# The inverse-voltage law of the magnetron: sheath and Ohmic electron heating

## Statement

Electrons in a direct-current magnetron discharge draw energy from the electric field in two places. Those emitted by the cathode are accelerated across the cathode sheath and become *hot* electrons; this is **sheath heating**. The electrons that carry the current through the adjoining plasma, the *ionisation region*, gain energy from the voltage that falls across that region; this is **Ohmic heating**. Under premises P1–P6 below, the discharge voltage $V$ of a steady discharge obeys

$$
\frac{1}{V}=e\,b\left[\frac{\gamma\,(1-q)}{W_h}+\frac{q\,f\,(1+\gamma)}{W_c}\right]. \tag{1}
$$

The first term is due to sheath heating and the second to Ohmic heating. Here $e$ is the elementary charge, $V$ is counted positive, and the other symbols have the following meanings.

| Symbol | Meaning |
|---|---|
| $\gamma$ | net number of electrons emitted per ion that reaches the cathode |
| $b$ | fraction of the ions created that return to the cathode |
| $q$ | fraction of $V$ that falls across the ionisation region |
| $f$ | electron share of the current in that region, averaged over its potential drop |
| $W_h$, $W_c$ | energy spent per ion–electron pair by hot and by bulk electrons |
| $\bar s$ | mean fraction of the drop $qV$ traversed by an electron born in the region |

Three further results go with the law.

**The electron share.** Continuity of the currents fixes

$$
f=\frac{\gamma+\bar s/b}{1+\gamma}. \tag{2}
$$

**The straight line.** In a series of discharges that differ in $\gamma$ and satisfy P7, the inverse voltage is linear in $\gamma$:

$$
\frac1V=A+B\gamma,\qquad A=\frac{e\,q\,\bar s}{W_c},\qquad B=e\,b\left[\frac{1-q}{W_h}+\frac{q}{W_c}\right]. \tag{3}
$$

The intercept $A$ contains no contribution from sheath heating. It can also be written $A=e\,b\,q\,f_0/W_c$, where $f_0=\bar s/b$ is the value of $f$ at $\gamma=0$.

**The Ohmic share.** Let $\Omega$ be the fraction of all ionisation that is paid for by Ohmic heating. If $W_c\ge W_h$, then

$$
AV\;\le\;\Omega\;\le\;AV+q\,(1-AV). \tag{4}
$$

The product of the intercept and the operating voltage thus gives $\Omega$ to within $q$, without knowledge of $b$, $\bar s$ or the values of the pair costs.

## Premises and conventions

**P1. Geometry.** The discharge is steady. A coordinate $x$ runs away from the cathode, from the sheath edge at $x=0$ to the outer boundary of the ionisation region at $x=L$. Surfaces of constant $x$ are equipotentials. Charged particles enter and leave the region through its two end surfaces.

**P2. Fields.** The electric field derives from a potential $\phi$, and the magnetic field is static. The cathode is at $\phi=-V$, the sheath edge at $\phi=-qV$ and the outer boundary at the anode potential $\phi=0$, with $0<q<1$. The potential rises monotonically with $x$.

**P3. Pair creation.** Ions are positive and singly charged. Ion–electron pairs are created in the ionisation region at a finite rate $S(x)$ per unit length of $x$, so that the total rate is $G=\int_0^L S\,dx$. No pairs are created elsewhere, and none recombine in the volume.

**P4. Ion return.** A fraction $b$ of the ions created, with $0<b\le1$, crosses the sheath and reaches the cathode. The rest leave through $x=L$.

**P5. Emission.** Each ion that reaches the cathode releases on average $\gamma$ electrons into the plasma. Electrons that the magnetic field turns back to the cathode are not counted in $\gamma$. Emitted electrons start with zero kinetic energy and cross the sheath without collisions. Electrons born in the plasma do not reach the cathode.

**P6. Pair costs.** The energy that electrons gain in the sheath yields one pair for each amount $W_h$. The work done on electrons in the ionisation region goes to the bulk population and yields one pair for each amount $W_c$. The two yields add. Each cost comprises the ionisation energy and all other losses per pair: excitation, elastic collisions and kinetic energy carried out of the region.

**P7. Series of discharges.** When discharges with different $\gamma$ are compared, $b$, $q$, $\bar s$, $W_h$ and $W_c$ are the same in all of them.

All currents are total conventional currents through a surface of constant $x$, counted **positive towards the cathode**. Ions moving towards the cathode and electrons moving away from it therefore both count as positive. The ion current is $I_i(x)$, the electron current is $I_e(x)$, and the ion current at the cathode is $I_0>0$.

Equations (1) and (2), equation (3) as a relation for a single discharge, and the lower bound in (4) hold under P1–P6. The upper bound in (4) holds under P1–P6 together with $W_c\ge W_h$. Premise P7 makes $A$ and $B$ constants of the series, so that they can be read from a plot of $1/V$ against $\gamma$.

## Proof

### Step 1. The currents

Consider the slab between $x$ and $x+dx$. Ions enter its outer face at the net rate $I_i(x+dx)/e$, are created inside it at the rate $S\,dx$, and leave its inner face at the net rate $I_i(x)/e$. Electrons are created at the same rate, but a positive $I_e$ carries them the other way. In the steady state, therefore,

$$
\frac{dI_i}{dx}=-eS,\qquad \frac{dI_e}{dx}=+eS. \tag{5}
$$

The sum $I=I_i+I_e$ is independent of $x$ and is the discharge current. The sheath contains no sources (P3), so each current has the same value at the sheath edge as at the cathode. By P5 these values are $I_i(0)=I_0$ and $I_e(0)=\gamma I_0$. Hence

$$
I=(1+\gamma)\,I_0. \tag{6}
$$

### Step 2. Sheath heating

The magnetic force is perpendicular to the velocity and does no work. An electron that crosses the sheath without collisions therefore gains the energy $e(1-q)V$, whatever the shape of its path. An electron that is turned back to the cathode returns to its starting potential and takes no net energy from the field. Emitted electrons enter the plasma at the rate $\gamma I_0/e$, so the power given to hot electrons is

$$
P_h=\gamma\,I_0\,(1-q)\,V. \tag{7}
$$

### Step 3. Ohmic heating

Electrons cross the slab between $x$ and $x+dx$ at the net rate $I_e/e$, and each receives the work $e\,d\phi$. Motion within an equipotential surface, such as the $\mathbf E\times\mathbf B$ drift, involves no work. The slab thus delivers the power $I_e\,d\phi$ to the electrons.

Because $\phi$ is monotonic, position can be labelled by the reduced potential

$$
u=\frac{\phi+qV}{qV},
$$

which runs from $0$ at the sheath edge to $1$ at the outer boundary. With $d\phi=qV\,du$, the Ohmic power is

$$
P_c=qV\int_0^1 I_e\,du=f\,I\,qV,\qquad f\equiv\int_0^1\frac{I_e}{I}\,du. \tag{8}
$$

This defines the average in $f$: each layer is weighted by the voltage that falls across it.

The same argument gives the work done on the ions. It is $I_0(1-q)V$ per unit time in the sheath and $(1-f)\,I\,qV$ in the ionisation region. By (6), the four powers add up to

$$
(1+\gamma)I_0(1-q)V+I\,qV=IV,
$$

so all the power from the supply is accounted for.

### Step 4. Ion balance

By P6 the rate of pair creation is $G=P_h/W_h+P_c/W_c$. By P4 the ion current at the cathode is $I_0=e\,b\,G$. Inserting (7) and (8), and using (6) for $I$, gives

$$
I_0=e\,b\left[\frac{\gamma I_0(1-q)V}{W_h}+\frac{f(1+\gamma)I_0\,qV}{W_c}\right]. \tag{9}
$$

Both sides are proportional to $I_0$, so the balance is a condition on the voltage. Division by $I_0V$ gives (1).

### Step 5. The electron share of the current

Let $s(u)$ be the fraction of all pairs that are created between the sheath edge and the surface $u$. It rises from $s(0)=0$ to $s(1)=1$. Integrating the second of equations (5) from the sheath edge, with $eG=I_0/b$, gives

$$
I_e(u)=\gamma I_0+eG\,s(u)=I_0\left[\gamma+\frac{s(u)}{b}\right]. \tag{10}
$$

The ion current is then $I_i=I-I_e=I_0(1-s/b)$. It reverses where $s=b$, and at the outer boundary it equals $-(1-b)\,eG$, as P4 requires. Beyond the reversal the local electron share $I_e/I$ exceeds one.

Define $\bar s$ as the mean of $s$ over $u$. In an integration by parts the boundary term $(u-1)s$ vanishes at both ends, so

$$
\bar s\equiv\int_0^1 s\,du=\int_0^1(1-u)\,ds. \tag{11}
$$

An electron born at $u$ traverses the fraction $1-u$ of the drop $qV$ on its way out, and $ds$ is the fraction of electrons born there. Thus $\bar s$ has the meaning given in the table, and $0<\bar s<1$. Inserting (10) and (6) into the definition of $f$ in (8) gives (2).

### Step 6. The line and its intercept

Equation (2) can be written $b\,f\,(1+\gamma)=\bar s+b\gamma$. Substitution in (1) gives

$$
\frac1V=\frac{e\,b\,\gamma\,(1-q)}{W_h}+\frac{e\,q\,(\bar s+b\gamma)}{W_c}. \tag{12}
$$

Collecting the terms proportional to $\gamma$ gives (3).

Sheath heating is proportional to the number of emitted electrons, so it drops out at $\gamma=0$. What remains is the work done on electrons born in the plasma. At $\gamma=0$, equation (12) reads $e\,\bar s\,qV=W_c$: each new electron must gain, on average, the cost of the pair that replaces it. The ions play no part in this cycle, which is why $b$ is absent from $A$.

In the opposite limit $q\to0$ there is no Ohmic heating, and (12) becomes

$$
V=\frac{W_h}{e\,b\,\gamma}. \tag{13}
$$

The line then passes through the origin. Under P1–P7, a positive intercept therefore shows that Ohmic heating is present, and its value measures the combination $q\bar s/W_c$.

### Step 7. The Ohmic share of the ionisation

The two terms of (12), multiplied by $V$, add up to one. By (9) they are the fractions of $G$ supplied by the two kinds of heating. Hence

$$
\Omega=\frac{P_c}{W_c\,G}=\frac{e\,qV(\bar s+b\gamma)}{W_c}=AV+\frac{e\,b\,\gamma\,qV}{W_c}. \tag{14}
$$

The last term is the Ohmic work done on the emitted electrons after they have left the sheath, expressed as a share of the ionisation. It is not negative, which proves the lower bound in (4).

By (3), $1-AV=B\gamma V$. Using this to eliminate $\gamma V$ from the last term of (14) gives

$$
\Omega=AV+\kappa\,(1-AV),\qquad \kappa=\frac{qW_h}{(1-q)W_c+qW_h}.
$$

The difference between $q$ and $\kappa$ is

$$
q-\kappa=\frac{q(1-q)(W_c-W_h)}{(1-q)W_c+qW_h},
$$

which is not negative when $W_c\ge W_h$. Since $1-AV\ge0$, this proves the upper bound in (4).

## Consequences

### Ohmic heating as a multiplication

An electron born in the plasma gains on average $e\,\bar s\,qV$ and so creates $m=AV$ further pairs. An emitted electron crosses both the sheath and the whole ionisation region, and creates

$$
N=eV\left[\frac{1-q}{W_h}+\frac{q}{W_c}\right]=\frac{BV}{b}
$$

pairs directly. For $\gamma>0$, equation (3) gives $m<1$. If each generation of pairs has the same profile $s(u)$, one emitted electron starts a chain of

$$
N\,(1+m+m^2+\dots)=\frac{N}{1-m}
$$

pairs. Each of their ions releases on average $b\gamma$ new electrons from the cathode. The discharge sustains itself when $b\gamma N/(1-m)=1$, which is (3) again. The intercept thus fixes the factor $1/(1-AV)$ by which the electrons born in the plasma multiply the ionisation.

### Equal shares

The two kinds of heating supply equal ionisation when the two terms of (12) are equal. If $(1-q)/W_h>q/W_c$, this happens at

$$
\gamma_*=\frac{q\,\bar s\,W_h}{b\,[(1-q)W_c-qW_h]}. \tag{15}
$$

The ratio of the Ohmic term to the sheath term is proportional to $b+\bar s/\gamma$ and falls as $\gamma$ rises. Ohmic heating therefore supplies the larger part for $\gamma<\gamma_*$.

### The role of a fixed voltage fraction

Reading the intercept as in (3) requires that the *fraction* $q$ be the same throughout the series. Suppose instead that the *drop* $U=qV$ is the same, with $b$, $\bar s$ and the pair costs still fixed, and that $eU(\bar s+b\gamma)<W_c$. Multiplying (12) by $V$ and solving for $V$ gives

$$
V=V_1+\frac{K}{\gamma},\qquad V_1=U\left(1-\frac{W_h}{W_c}\right),\qquad K=\frac{W_h}{e\,b}\left(1-\frac{e\,\bar s\,U}{W_c}\right). \tag{16}
$$

Now $1/V=\gamma/(K+V_1\gamma)$ tends to zero with $\gamma$, although Ohmic heating is present. The tangent to this curve at a working point meets the axis $\gamma=0$ at

$$
\frac1V-\gamma\,\frac{d(1/V)}{d\gamma}=\frac{V_1}{V^2}. \tag{17}
$$

Without P7, a vanishing intercept therefore does not imply that Ohmic heating is absent.

## Numerical illustration

Consider a model of a magnetron with a copper target, run at 3 mTorr (0.400 Pa) with $q$ = 0.05. The target and the gas pressure act in (1) through its parameters. The following values are assumed, so the results belong to the model and are not measured properties of a copper discharge:

- emission yield $\gamma$ = 0.08;
- ion return fraction $b$ = 0.8;
- pair costs $W_h$ = 30 eV and $W_c$ = 40 eV;
- discharge current $I$ = 0.5 A.

The potential is assumed to rise linearly with $x$, and $S$ to be uniform. Then $s=u$, and (11) gives $\bar s=1/2$.

**Voltage.** Equation (2) gives $f$ = 0.653. The sheath term of (1) is 0.00203 V⁻¹ and the Ohmic term is 7.05 × 10⁻⁴ V⁻¹. The discharge voltage is therefore $V$ = 366 V, of which 18.3 V falls across the ionisation region. With no Ohmic heating and the same $b$, $\gamma$ and $W_h$, equation (13) would require 469 V.

**Powers and rates.** The ion current at the cathode is $I_0$ = 0.463 A. Of the 183 W supplied, the electrons receive $P_h$ = 12.9 W in the sheath and $P_c$ = 5.97 W in the ionisation region. These powers create 2.68 × 10¹⁸ and 9.32 × 10¹⁷ pairs per second. Their sum, 3.61 × 10¹⁸ per second, equals $I_0/(eb)$, as the ion balance demands.

**The line.** The coefficients in (3) are $A$ = 6.25 × 10⁻⁴ V⁻¹ and $B$ = 0.0263 V⁻¹. For a series of assumed yields with the other parameters fixed, (3) and (14) give:

| $\gamma$ | $V$ (V) | $1/V$ (V⁻¹) | $AV$ | $\Omega$ |
|---|---|---|---|---|
| 0.04 | 596 | 0.00168 | 0.372 | 0.396 |
| 0.08 | 366 | 0.00273 | 0.229 | 0.258 |
| 0.12 | 264 | 0.00379 | 0.165 | 0.197 |
| 0.16 | 207 | 0.00484 | 0.129 | 0.162 |

By (15), the two kinds of heating would supply equal ionisation at $\gamma_*$ = 0.0257. A series through the working point $\gamma$ = 0.08 with fixed $U$ in place of fixed $q$ would have, by (17), a tangent intercept of 3.41 × 10⁻⁵ V⁻¹, less than a tenth of $A$, although its Ohmic heating at that point is the same.

Only the series with fixed $q$ = 0.05 keeps a positive intercept $A$ when $1/V$ is plotted against $\gamma$, here with $b$ = 0.8, $\bar s=1/2$, $W_h$ = 30 eV and $W_c$ = 40 eV. The series with fixed $U$ = 18.3 V crosses it at the working point and is almost straight, yet it runs into the origin, as does the line (13) without Ohmic heating.

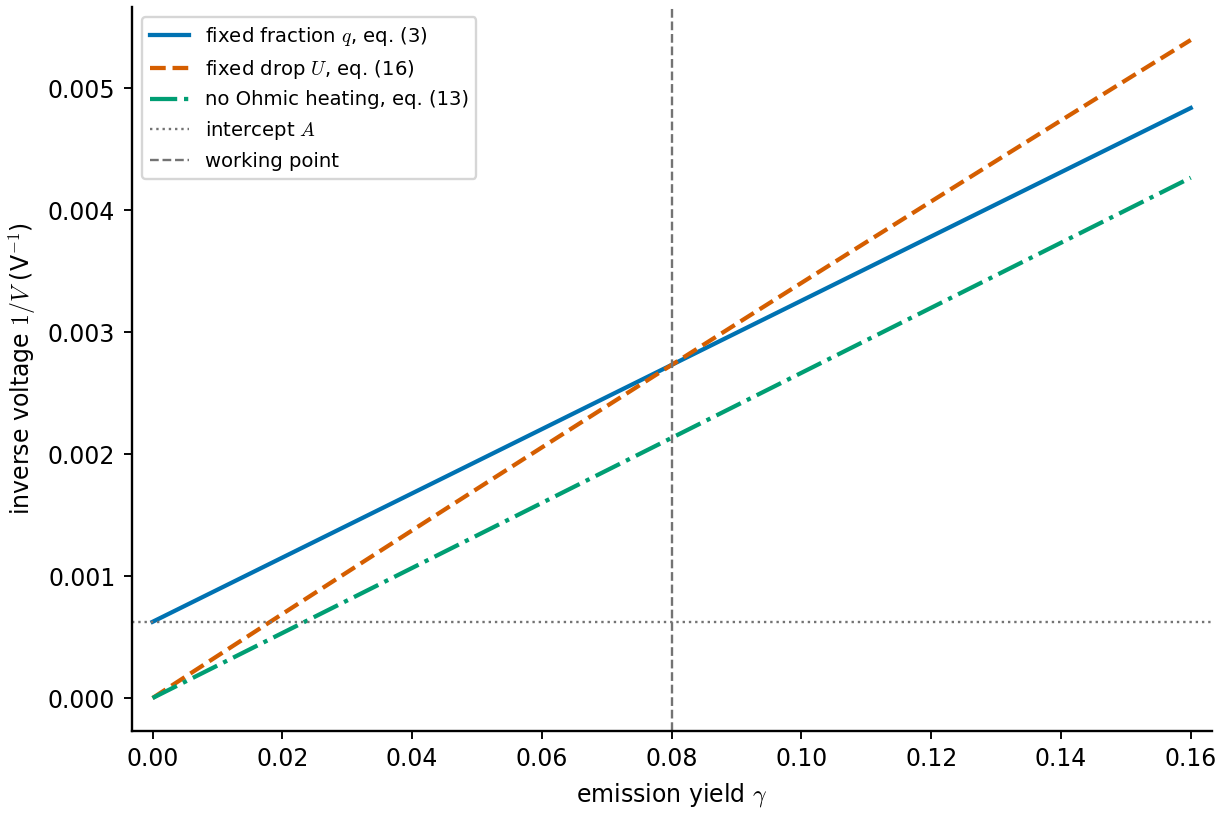

**The Ohmic share.** At the working point each emitted electron creates $N$ = 12.1 pairs directly, and the electrons born in the plasma multiply this by 1.30. From the intercept, the voltage and $q$, the bounds (4) place $\Omega$ between 22.9 % and 26.7 %. Equation (14) gives 25.8 %. The ionisation region thus supplies this share of the ionisation with 5 % of the voltage, because the mean electron current in it is $f(1+\gamma)/\gamma$ = 8.81 times the electron current in the sheath.